# Halving the power of an optical trap: how the work statistics respond

## The question

A silica bead sits in an optical trap at 300 K. The laser power is halved instantaneously and the work $W$ is recorded. The free-energy change $\Delta F$ is estimated by averaging $e^{-\beta W}$ over many repeats, with $\beta=1/k_BT$. In which direction, and by how much, do the mean work and the statistical error move if you make one of these changes?

1. Warm the bath, or start from twice the power.
2. Cut the power by less than half.
3. Trap two beads instead of one.
4. Run the switch backwards.
5. Halve the power in two steps.

## Model and conventions

All results belong to the model defined by these premises.

- The bead is classical and has $n=3$ harmonic modes. Its potential energy, measured from the trap minimum, is $U=\tfrac12\sum_i k_ix_i^2$ at all displacements.
- Each stiffness $k_i$ is proportional to the power, so multiplying the power by $r>0$ sends $k_i\to rk_i$. The trap centre and the bath temperature do not depend on the power.
- The bead is in canonical equilibrium before the switch, and $\langle\cdot\rangle$ denotes the average over that state. Repeats are independent.
- Positions and momenta do not change during the switch. $W$ is the work done on the bead, and $\Delta F$ is final minus initial.

## Work moments and the divergence

At fixed positions the switch turns $U$ into $rU$, so $\beta W=(r-1)z$ with $z=\beta U$. The variables $\sqrt{\beta k_i}\,x_i$ are independent standard normal variables, and $z$ is half the sum of their squares. It therefore has the gamma density

$$p(z)=\frac{z^{n/2-1}e^{-z}}{\Gamma(n/2)},\qquad z>0. \tag{1}$$

Integration gives $\langle(\beta W)^j\rangle=(r-1)^j\,\Gamma(n/2+j)/\Gamma(n/2)$ for positive integers $j$, and hence

$$\beta\langle W\rangle=\frac n2(r-1),\qquad \beta^2\,\mathrm{Var}\,W=\frac n2(r-1)^2. \tag{2}$$

The exponential moments are

$$\langle e^{-s\beta W}\rangle=\int_0^\infty\frac{z^{n/2-1}e^{-[1+s(r-1)]z}}{\Gamma(n/2)}\,dz=[1+s(r-1)]^{-n/2}, \tag{3}$$

provided that $1+s(r-1)>0$. Otherwise the integral diverges at large $z$.

Each mode contributes a factor proportional to $k_i^{-1/2}$ to the partition function. The free-energy change and the mean dissipated work $D$, in units of $k_BT$, are thus

$$\beta\Delta F=\frac n2\ln r,\qquad D=\beta(\langle W\rangle-\Delta F)=\frac n2(r-1-\ln r). \tag{4}$$

Setting $s=1$ in (3) gives the Jarzynski equality, $\langle e^{-\beta W}\rangle=r^{-n/2}=e^{-\beta\Delta F}$, for every $r>0$. Setting $s=2$ gives the relative variance of the weight $e^{-\beta W}$:

$$V=\frac{\langle e^{-2\beta W}\rangle}{\langle e^{-\beta W}\rangle^2}-1=\left(\frac{r}{\sqrt{2r-1}}\right)^n-1\quad\text{for } r>\tfrac12. \tag{5}$$

For $r\le\tfrac12$, $V$ is infinite. The average of $N$ weights has relative standard error $\sqrt{V/N}$, so a target error $\epsilon$ takes $N=V/\epsilon^2$ repeats. We set $\epsilon$ to 0.01.

Two rules serve for the predictions. First, with $u=1-1/r$, equation (5) reads $1+V=(1-u^2)^{-n/2}$. This is convex in $u^2$ and lies above its tangent at zero, so

$$V\ge\frac n2u^2. \tag{6}$$

Second, expanding (4) in $\ell=\ln r$ gives

$$D=\frac n4\ell^2+\frac n{12}\ell^3+O(\ell^4). \tag{7}$$

## Baseline: half power

At $r=\tfrac12$ the mean work is −19.4 meV, its standard deviation is 15.8 meV, and $\Delta F$ is −26.9 meV.

Halving lands on the threshold of the divergence. The squared weight is $e^{z}$, which cancels the Boltzmann factor in (1). Starting states with $z<z_c$ then contribute $z_c^{n/2}/\Gamma(n/2+1)$ to the second moment, and this grows without bound as larger displacements are included. The mean weight is finite, so the sample average of the weights still converges by the law of large numbers, but its variance is infinite for every $N$.

## 1. Warmer bath or higher starting power

**Reasoning.** Neither $T$ nor $k_i$ appears in (1), so $D$ is unchanged and $V$ stays infinite. Work scales with $k_BT$: warming to 330 K should make the mean work 10% more negative. Doubling the starting power doubles the stiffness step but halves the mean square displacement, so it should leave the work unchanged.

**Calculation.** In the warmer bath the mean work is −21.3 meV. For an assumed stiffness of 2.0 × 10⁻⁵ N/m along one axis, doubling the starting power at 300 K narrows the root-mean-square displacement from 14.4 nm to 10.2 nm. The mean work remains −19.4 meV.

## 2. A shallower cut

**Reasoning.** For $r>\tfrac12$ the Boltzmann factor outweighs the growth of the squared weight, and $V$ becomes finite. At $r=\tfrac34$ the stiffness step is half as large, so the mean work should halve in magnitude. Here $u=-\tfrac13$, and (6) predicts $V\ge\tfrac16$.

Close to the threshold, replacing $r^3$ by $\tfrac18$ in (5) gives $V\approx\tfrac18(2r-1)^{-3/2}-1$. A cut to a fraction 0.51 of the power should therefore give $V$ near 43.

**Calculation.** At $r=\tfrac34$ the mean work is −9.69 meV and $V$ is 0.193. At the fraction 0.51, $V$ is 45.9. The mean work of this second cut differs from the baseline by 2.0%, yet $V$ is finite.

## 3. Two beads

**Reasoning.** Put two non-interacting beads in identical traps, switch both together and record the total work, so that $n=6$. Independent works add, which doubles $\langle W\rangle$, $\Delta F$ and $D$. Independent weights multiply, which squares $1+V$. The threshold does not contain $n$, so $V$ stays infinite at half power. A finite $V$ becomes $V(2+V)$ and more than doubles.

**Calculation.** At half power the mean work is −38.8 meV. At $r=\tfrac34$, the second bead raises $V$ from 0.193 to 0.424, a factor of 2.19.

## 4. The reverse switch

**Reasoning.** Equilibrate at half power and jump to full power, so that $r=2$ and $\Delta F$ changes sign. The factor $r-1$ goes from $-\tfrac12$ to $1$, so the mean work should change sign and double in magnitude. Since $W\ge0$, every weight lies between 0 and 1, and $V$ must be finite. With $u=\tfrac12$, (6) gives $V\ge\tfrac38$. The cubic term in (7) changes sign, so $D$ should rise by about $n(\ln2)^3/6$, which is 0.167.

**Calculation.** The mean work is 38.8 meV, $D$ rises by 0.171, and $V$ is 0.540. The direction with more dissipation is here the one with the smaller relative variance $V$ of the weight.

## 5. Two steps

**Reasoning.** Multiply the power by $1/\sqrt2$ twice. Wait between the steps until the bead is in equilibrium and independent of its earlier position. Because (1) does not contain the stiffness, the total work is distributed as for one switch of $2n$ modes with $r=1/\sqrt2$.

By (4), $\Delta F$ keeps its baseline value. Halving $\ell$ and doubling $n$ halves the leading term of (7), so $D$ should fall to about half and the mean work should become more negative. Each step lies above the threshold, so $V$ is finite, and (6) gives $V\ge3(\sqrt2-1)^2$, which is 0.515.

**Calculation.** $D$ falls to 0.556 of its baseline value, the mean work is −22.7 meV, and $V$ is 0.759.

## Answers side by side

| Case | $\langle W\rangle$ (meV) | $D$ | $V$ | Repeats $N$ |
|---|---|---|---|---|
| Baseline, $r=1/2$ | −19.4 | 0.290 | $\infty$ | $\infty$ |
| Bath at 330 K | −21.3 | 0.290 | $\infty$ | $\infty$ |
| Twice the starting power | −19.4 | 0.290 | $\infty$ | $\infty$ |
| Cut to a fraction 0.51 | −19.0 | 0.275 | 45.9 | 4.59 × 10⁵ |
| Cut to $r=3/4$ | −9.69 | 0.0565 | 0.193 | 1930 |
| Two beads, $r=1/2$ | −38.8 | 0.579 | $\infty$ | $\infty$ |
| Reverse switch, $r=2$ | 38.8 | 0.460 | 0.540 | 5400 |
| Two steps | −22.7 | 0.161 | 0.759 | 7590 |

Two of these changes connect full and half power with a finite relative variance $V$ of the weight: the reverse switch and the two-step switch. The two-step switch dissipates less, while the reverse switch reaches the target error in fewer repeats.

The relative variance $V$ of the weight is plotted from (5) for four ways of connecting full power with a fraction $r$ of it, with $n=3$ modes per bead. As $r$ approaches $\tfrac12$, $V$ diverges for a single cut, more steeply with two beads than with one, while it stays finite for the reverse and two-step switches. These last two curves cross near $r=$ 0.61, so for shallower cuts it is the two-step switch that needs fewer repeats.

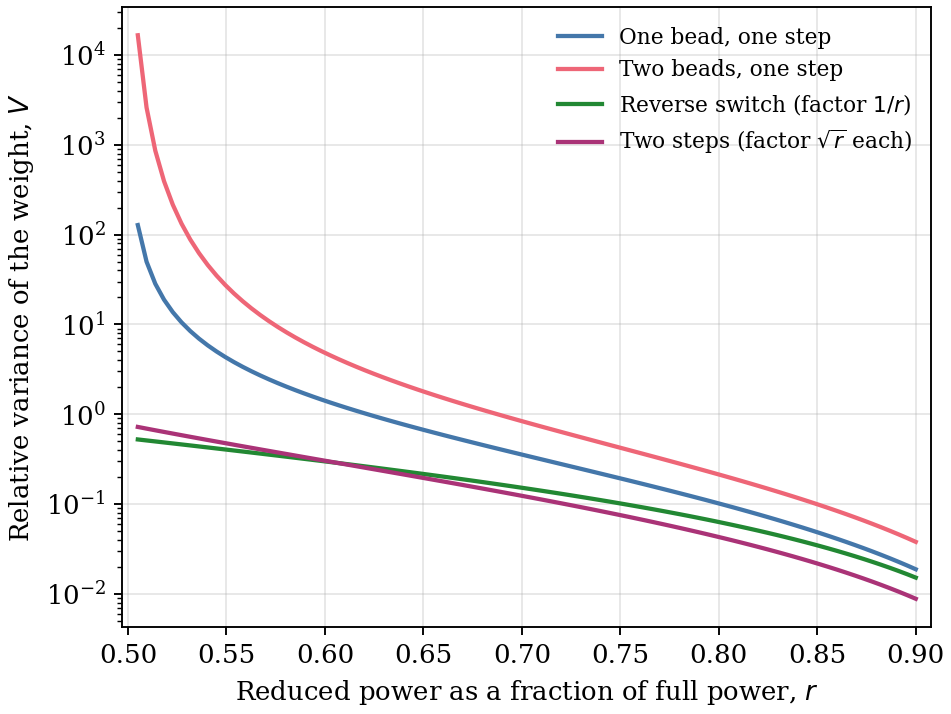

